The node function of the tree method for hyperspherical harmonics

1. Premises and conventions

Let z = (z₁, …, z_d) be Cartesian coordinates in d-dimensional Euclidean space, ∂ᵢ = ∂/∂zᵢ, Δ the Laplacian and ρ = |z| the hyperradius. The unit sphere ρ = 1 carries the Euclidean surface measure dΩ, not divided by the total area. The squared grand angular momentum, in units of ħ², is

Λ² = −Σ_(i<k) (zᵢ∂ₖ − zₖ∂ᵢ)².  (1)

Each bracket generates a rotation and leaves ρ unchanged, so Λ² acts on functions on the sphere. A hyperspherical harmonic of degree K is the restriction to the unit sphere of a homogeneous polynomial of degree K that is annihilated by Δ.

Split the coordinates as z = (u, v), where u has d₁ ≥ 1 components, v has d₂ ≥ 1 components and d = d₁ + d₂. With unit vectors ω₁ and ω₂, write

u = r₁ω₁,  v = r₂ω₂,  r₁ = ρ cos a,  r₂ = ρ sin a,  0 ≤ a ≤ π/2.  (2)

On the unit sphere of each subspace, with measure dω₁ or dω₂, an orthonormal set of harmonics is taken as given, and it contains a basis for the harmonics of every degree. Y₁(ω₁) and Y₂(ω₂) denote members of these sets, of degrees l₁ and l₂; their further labels are suppressed. In a one-dimensional subspace the sphere consists of the points ω = ±1, each of measure one, and the harmonics are 1/√2 with l = 0 and ω/√2 with l = 1.

For α, β > −1 and n = 0, 1, 2, … the Jacobi polynomials are defined by the Rodrigues formula

Pₙ^(α,β)(x) = [(−1)ⁿ/(2ⁿ n! W)] (d/dx)ⁿ [W (1 − x²)ⁿ],  W = (1 − x)^α (1 + x)^β.  (3)

Binomial coefficients with a real upper argument are C(y, k) = y(y − 1)…(y − k + 1)/k!, with C(y, 0) = 1.

2. Statement

For n = 0, 1, 2, … put

α = l₂ + d₂/2 − 1,  β = l₁ + d₁/2 − 1,  K = 2n + l₁ + l₂.  (4)

The first index α belongs to the sine branch and the second index β to the cosine branch; both are at least −1/2. The node function is

Fₙ(a) = Nₙ cos^l₁(a) sin^l₂(a) Pₙ^(α,β)(cos 2a),  (5)

with the positive constant Nₙ given by

Nₙ² = 2(K + d/2 − 1) n! Γ(n + α + β + 1) / [Γ(n + α + 1) Γ(n + β + 1)].  (6)

For d = 2 and K = 0, where (6) is indeterminate, N₀² = 2/π. The joined function is

Y = Fₙ(a) Y₁(ω₁) Y₂(ω₂).  (7)

Four assertions hold under the premises of Section 1.

(A) The surface measure factorises:

dΩ = w(a) da dω₁ dω₂,  w(a) = cos^(d₁−1)(a) sin^(d₂−1)(a).  (8)

(B) Y is a hyperspherical harmonic of degree K, and

Λ²Y = K(K + d − 2) Y.  (9)

(C) For fixed l₁ and l₂ the node functions are orthonormal with weight w:

∫₀^(π/2) Fₙ(a) Fₘ(a) w(a) da = δₙₘ.  (10)

(D) The functions (7), taken over all n, Y₁ and Y₂, contain a basis for the harmonics of every degree and form a complete orthonormal set on the sphere.

3. Proof

Step 1. The Laplacian and Λ².

Let D = Σᵢ zᵢ∂ᵢ = ρ ∂/∂ρ. Multiplying out the squares in (1) gives

−Λ² = Σ_(i,k) zᵢ∂ₖzᵢ∂ₖ − Σ_(i,k) zᵢ∂ₖzₖ∂ᵢ,

where both indices run freely because the terms with i = k cancel. By the commutation rule ∂ₖzᵢ = zᵢ∂ₖ + δᵢₖ, the first sum is ρ²Δ + D and the second is D² + (d − 1)D. Hence Λ² = D(D + d − 2) − ρ²Δ, or

Δ = ∂²/∂ρ² + [(d − 1)/ρ] ∂/∂ρ − Λ²/ρ².  (11)

For a smooth function Y on the sphere it follows that

Δ(ρ^K Y) = ρ^(K−2) [K(K + d − 2) − Λ²] Y.  (12)

A harmonic of degree K therefore has the eigenvalue K(K + d − 2). The same argument applies to the operators Λ₁² and Λ₂² of the subspaces:

Λ₁²Y₁ = l₁(l₁ + d₁ − 2) Y₁,  Λ₂²Y₂ = l₂(l₂ + d₂ − 2) Y₂.

In a one-dimensional subspace the sum (1) is empty, in agreement with l(l − 1) = 0 for l = 0 and l = 1.

Step 2. The measure.

The volume element is the product of those of the subspaces, r₁^(d₁−1) r₂^(d₂−1) dr₁ dr₂ dω₁ dω₂. By (2), ρ and a are plane polar coordinates in the quadrant r₁, r₂ ≥ 0, so dr₁ dr₂ = ρ dρ da. The volume element becomes ρ^(d−1) dρ w(a) da dω₁ dω₂. Comparison with ρ^(d−1) dρ dΩ proves (A).

Step 3. Separation of the angle a.

Work in the interior 0 < a < π/2. The Laplacian is the sum of the Laplacians in u and in v, each of the form (11). The chain rule gives

∂/∂r₁ = cos a ∂/∂ρ − (sin a/ρ) ∂/∂a,
∂/∂r₂ = sin a ∂/∂ρ + (cos a/ρ) ∂/∂a.

The second derivatives add up to the plane Laplacian,

∂²/∂r₁² + ∂²/∂r₂² = ∂²/∂ρ² + (1/ρ) ∂/∂ρ + (1/ρ²) ∂²/∂a²,

and the first-derivative terms add up to

[(d₁ − 1)/r₁] ∂/∂r₁ + [(d₂ − 1)/r₂] ∂/∂r₂ = [(d − 2)/ρ] ∂/∂ρ + (p/ρ²) ∂/∂a,

with p = (d₂ − 1) cot a − (d₁ − 1) tan a. The derivatives in ρ reproduce those of (11), and the remaining terms identify

Λ² = −∂²/∂a² − p ∂/∂a + Λ₁²/cos²a + Λ₂²/sin²a.  (13)

With primes for derivatives in a, the product F(a)Y₁Y₂ thus satisfies (9) when

−F″ − pF′ + [l₁(l₁ + d₁ − 2)/cos²a + l₂(l₂ + d₂ − 2)/sin²a] F = K(K + d − 2) F.  (14)

Step 4. Removal of the centrifugal terms.

Put F = fg with f = cos^l₁(a) sin^l₂(a), and let q = f′/f = l₂ cot a − l₁ tan a. Then

f″/f = q² + q′ = l₁(l₁ − 1) tan²a + l₂(l₂ − 1) cot²a − 2l₁l₂ − l₁ − l₂,

pq = l₁(d₁ − 1) tan²a + l₂(d₂ − 1) cot²a − l₁(d₂ − 1) − l₂(d₁ − 1).

Subtract both from the square bracket in (14), using 1/cos²a = 1 + tan²a and 1/sin²a = 1 + cot²a. The terms in tan²a and cot²a cancel. With s = l₁ + l₂, the constant left over is

l₁(l₁ + d₁ − 2) + l₂(l₂ + d₂ − 2) + 2l₁l₂ + l₁d₂ + l₂d₁ = s(s + d − 2).

By (4), K − s = 2n and α + β + 1 = s + d/2 − 1, so

K(K + d − 2) − s(s + d − 2) = (K − s)(K + s + d − 2) = 4n(n + α + β + 1).

The coefficient of −g′ is p + 2q = (2α + 1) cot a − (2β + 1) tan a. Equation (14) becomes

g″ + [(2α + 1) cot a − (2β + 1) tan a] g′ + 4n(n + α + β + 1) g = 0.  (15)

Step 5. The Jacobi equation.

Set x = cos 2a, so that cos²a = (1 + x)/2 and sin²a = (1 − x)/2. Then

g′ = −2 sin 2a dg/dx,  g″ = 4(1 − x²) d²g/dx² − 4x dg/dx.

Since cot a sin 2a = 1 + x and tan a sin 2a = 1 − x, division of (15) by 4 gives

Bg + n(n + α + β + 1) g = 0,
B = (1 − x²) d²/dx² + [β − α − (α + β + 2)x] d/dx.  (16)

Step 6. The polynomial (3) solves (16).

Write Pₙ for Pₙ^(α,β). The Leibniz rule, applied to (1 − x)^(n+α) (1 + x)^(n+β) in (3), gives

Pₙ = Σₖ (−1)ᵏ C(n + α, n − k) C(n + β, k) [(1 − x)/2]ᵏ [(1 + x)/2]ⁿ⁻ᵏ,  (17)

with k running from 0 to n. By Vandermonde's identity the coefficient of xⁿ is 2⁻ⁿ C(2n + α + β, n). It is positive because α + β ≥ −1, so Pₙ has degree n.

Let Q be a polynomial. Insert (3) and integrate by parts n times, with all integrals in x running from −1 to 1:

∫ W Pₙ Q dx = [1/(2ⁿ n!)] ∫ W (1 − x²)ⁿ (dⁿQ/dxⁿ) dx.  (18)

The boundary terms vanish, since each derivative of W(1 − x²)ⁿ of order below n is a polynomial times (1 − x)^(α+1) (1 + x)^(β+1), and both exponents are positive. By (18), Pₙ is orthogonal with weight W to every polynomial of lower degree.

The operator B can be written Bg = (1/W) d/dx [W(1 − x²) dg/dx]. One integration by parts gives, for polynomials Q and g,

∫ W Q Bg dx = −∫ W (1 − x²) (dQ/dx)(dg/dx) dx,

so B is symmetric. It does not raise the degree, and it maps xⁿ to −n(n + α + β + 1)xⁿ plus lower powers. The polynomial S = BPₙ + n(n + α + β + 1)Pₙ therefore has degree below n, and so has BS. Symmetry and (18) give

∫ W S² dx = ∫ W Pₙ [BS + n(n + α + β + 1)S] dx = 0.

As W is positive inside the interval, S = 0. Thus Pₙ solves (16), and the function (5) solves (14).

Step 7. Y is a harmonic.

The functions H₁(u) = r₁^l₁ Y₁ and H₂(v) = r₂^l₂ Y₂ are homogeneous polynomials by premise. Multiply (7) by ρ^K and use (17) with ρ²(1 + x)/2 = |u|² and ρ²(1 − x)/2 = |v|²:

ρ^K Y = Nₙ H₁(u) H₂(v) Σₖ (−1)ᵏ C(n + α, n − k) C(n + β, k) |v|²ᵏ |u|²ⁿ⁻²ᵏ.  (19)

This is a homogeneous polynomial of degree 2n + l₁ + l₂ = K. By (12) and (14) its Laplacian vanishes wherever u and v are both nonzero. That Laplacian is itself a polynomial, so it vanishes everywhere by continuity. This proves (B), including the end points a = 0 and a = π/2.

Step 8. Normalisation.

Take Q = Pₙ in (18). Its nth derivative is n! 2⁻ⁿ C(2n + α + β, n), and Euler's beta integral gives

∫ (1 − x)^(n+α) (1 + x)^(n+β) dx = 2^(2n+α+β+1) Γ(n + α + 1) Γ(n + β + 1)/Γ(2n + α + β + 2).

Therefore

∫ W Pₙ² dx = 2^(α+β+1) C(2n + α + β, n) Γ(n + α + 1) Γ(n + β + 1)/Γ(2n + α + β + 2).  (20)

By (4) and (8), f²w = cos^(2β+1)(a) sin^(2α+1)(a). With |dx| = 4 sin a cos a da this yields

∫₀^(π/2) Fₙ Fₘ w da = Nₙ Nₘ 2^(−α−β−2) ∫ W Pₙ Pₘ dx.  (21)

For n ≠ m the right side vanishes by Step 6. For n = m it equals one when

Nₙ² = 2 Γ(2n + α + β + 2) / [C(2n + α + β, n) Γ(n + α + 1) Γ(n + β + 1)].

If n + α + β + 1 > 0, the binomial coefficient equals Γ(2n + α + β + 1)/[n! Γ(n + α + β + 1)]. The recurrence of the gamma function then leaves the factor 2(2n + α + β + 1) = 2(K + d/2 − 1), and (6) follows. The remaining case is n = 0 with α = β = −1/2, that is d = 2 and K = 0. There the binomial coefficient is 1 and N₀² = 2Γ(1)/Γ(1/2)² = 2/π. This proves (C).

Step 9. Completeness.

Two functions (7) built on different pairs Y₁, Y₂ are orthogonal through the integrations over ω₁ and ω₂ in (8). Two functions built on the same pair are orthonormal by (10). The whole set is thus orthonormal, and hence linearly independent.

To count the harmonics, let V_K be the space of homogeneous polynomials of degree K, taken as zero for negative K, and let Z_K be the kernel of Δ in V_K. Introduce the inner product in which distinct monomials are orthogonal and the squared norm of a monomial is the product of the factorials of its exponents. The adjoint of ∂ᵢ is then multiplication by zᵢ, and the adjoint of Δ is multiplication by ρ². The kernel of a linear map is the orthogonal complement of the range of its adjoint, so

V_K = Z_K ⊕ ρ²V_(K−2).  (22)

Multiplication by ρ² is injective, which gives dim Z_K = dim V_K − dim V_(K−2). Counting monomials gives Σ_K tᴷ dim V_K = (1 − t)^(−d) for |t| < 1. The generating function of the number of harmonics is therefore

G_d(t) = Σ_K tᴷ dim Z_K = (1 − t²)/(1 − t)^d.  (23)

In the set (7) the degree is 2n + l₁ + l₂, and n, Y₁ and Y₂ are chosen independently. Its generating function is

G_d₁(t) G_d₂(t)/(1 − t²) = (1 − t²)/(1 − t)^(d₁+d₂) = G_d(t).

For each K the set has as many independent members as Z_K has dimensions, so these members are a basis of the harmonics of degree K.

Repeated use of (22) at ρ = 1 writes any polynomial on the sphere as a finite sum of harmonics. By the Stone–Weierstrass theorem the polynomials are dense among the continuous functions on the compact sphere, and these are dense among the square-integrable functions. This proves (D).

4. Trees

Assertion (D) supplies for the joined space the premise that Section 1 made for each subspace, so the construction can be repeated. A binary tree with the d Cartesian coordinates as leaves has d − 1 nodes. Each node carries an angle a and an integer n, and passes its degree K upward as the l of the next node. By induction, the products of one function (5) per node and one one-dimensional harmonic per leaf form a complete orthonormal set.

Exchanging the two branches of a node replaces a by π/2 − a and x by −x, and interchanges α and β. The substitution k → n − k in (17) shows that Pₙ^(β,α)(−x) = (−1)ⁿ Pₙ^(α,β)(x). Since (6) is symmetric in α and β, the exchange multiplies Y by (−1)ⁿ.

For n = 1, equation (17) reads

P₁^(α,β)(cos 2a) = (α + 1) cos²a − (β + 1) sin²a.  (24)

With d₁ = 1, d₂ = 2 and l₁ = l₂ = 0, one has α = 0, β = −1/2 and N₁² = 5. The subspace harmonics are 1/√2 and 1/√(2π), so Y = √(5/(4π)) (3 cos²a − 1)/2. This is the ordinary spherical harmonic Y₂₀ about the axis of the first subspace.

5. The Delves basis for Li + H₂

Treat the three atoms as nonrelativistic point masses m_Li, m_H and m_H, without spin, and let m_t be the total mass. Let X be the centre of mass, r the vector from the first H atom to the second, and R the vector from their midpoint to Li. The gradient with respect to the Li position is (m_Li/m_t)∇_X + ∇_R, and those for the H atoms are (m_H/m_t)∇_X − ∇_R/2 ∓ ∇_r. In the sum of their squares, each divided by its mass, the mixed terms cancel. The kinetic energy of the relative motion is

T = −(ħ²/2μ_R) Δ_R − (ħ²/2μ_r) Δ_r,  μ_R = m_Li(m_t − m_Li)/m_t,  μ_r = m_H/2.

Define the common mass and the scaled vectors by

μ = √(μ_R μ_r),  λ = (μ_R/μ_r)^(1/4),  u = λR,  v = r/λ.  (25)

Then μ_R/λ² = μ_r λ² = μ, so T = −(ħ²/2μ)Δ in six dimensions. The hyperradius and the Delves angle follow from (2):

ρ² = λ²|R|² + |r|²/λ²,  tan a = |r|/(λ²|R|).  (26)

This is a node with d₁ = d₂ = 3 and w = cos²a sin²a. The cosine branch carries the orbital angular momentum l₁ = L of Li about the pair, and the sine branch carries the rotational angular momentum l₂ = j of H₂. With K = 2n + L + j, equations (5) and (6) become

Fₙ(a) = Nₙ cos^L(a) sin^j(a) Pₙ^(j+1/2, L+1/2)(cos 2a),  (27)

Nₙ² = 2(K + 2) n! (n + L + j + 1)! / [Γ(n + j + 3/2) Γ(n + L + 3/2)].  (28)

Fₙ does not depend on the projections m_L and m_j. Clebsch–Gordan coupling of the ordinary spherical harmonics, a unitary transformation at fixed L and j, therefore preserves (9) and orthonormality. It gives the Delves basis of total angular momentum J and projection M:

Φ = Fₙ(a) Σ ⟨L m_L, j m_j | J M⟩ Y_(L m_L)(ω₁) Y_(j m_j)(ω₂),  (29)

where the sum runs over m_L and m_j. Exchange of the H atoms reverses v and multiplies Φ by (−1)^j. Inversion reverses both u and v and multiplies Φ by (−1)^(L+j).

For a wave function ρ^(−5/2) χ(ρ) Φ, equation (11) with d = 6 shows that T acts on χ as −(ħ²/2μ) d²/dρ² + U_K(ρ). The factor ρ^(−5/2) removes the first derivative and adds (3/2)(5/2) to K(K + 4), so the centrifugal energy is

U_K(ρ) = ħ² (K + 3/2)(K + 5/2)/(2μρ²).  (30)

6. Numerical illustration

Take the masses m_Li = 7.016 amu and m_H = 1.008 amu as given. Then μ_R = 1.566 amu and μ_r = 0.5040 amu, and (25) gives μ = 0.8884 amu and λ = 1.328.

Choose the configuration |R| = 2 Å, |r| = 0.75 Å. By (26) it has the hyperradius ρ_c = 2.715 Å and the Delves angle a_c = 12.01°. The energy scale in (30) is ħ²/(2μρ_c²) = 0.319 meV.

Choose the channel L = 1, j = 2, for which α = 2.5, β = 1.5 and K = 2n + 3. By (8) and (10), the angle a in the state (29) has the probability density Fₙ²w. At fixed ρ the H–H distance |r| = λρ sin a increases with a. The probability on the hypersphere ρ = ρ_c that this distance lies below 0.75 Å is therefore

Πₙ = ∫₀^(a_c) Fₙ² cos²a sin²a da.  (31)

Equations (17), (27), (28), (30) and (31) give:

n   K   Nₙ   Fₙ(a_c)   U_K(ρ_c) in meV   Πₙ
0   3   7.371   0.312   7.90   1.25 × 10⁻⁴
1   5   6.592   0.905   15.6   0.00108
2   7   6.525   1.81   25.8   0.00458
3   9   6.645   2.96   38.5   0.0131

From n = 0 to n = 3 the probability of the short H–H distances rises by a factor of 105, while the centrifugal energy rises by a factor of 4.88.

By (24), the function F₁ changes sign where tan²a = (α + 1)/(β + 1) = 1.4, that is at a = 49.80°. On the hypersphere ρ = ρ_c this zero lies at the H–H distance λρ_c sin a = 2.75 Å, with the Li atom at ρ_c cos a/λ = 1.32 Å from the midpoint of the pair.

The probability (31), with its upper limit a_c replaced by a variable angle a, is plotted on a logarithmic scale for n = 0 to 3 in the channel L = 1, j = 2. At small angles it rises steeply and is larger for higher n, and at the marked angle a_c = 12.01° it takes the tabulated values Πₙ. Each curve levels off where Fₙ has a zero, as at 49.80° for n = 1, and all reach one at a = π/2, as (10) requires.

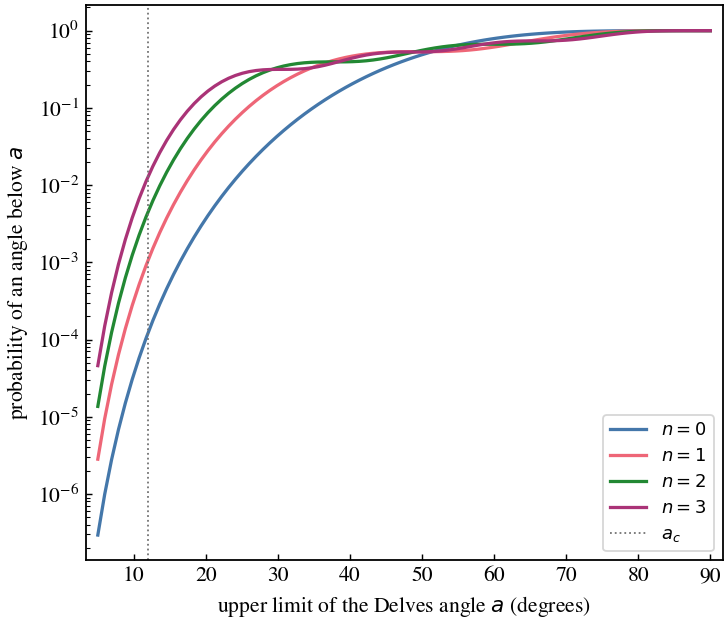

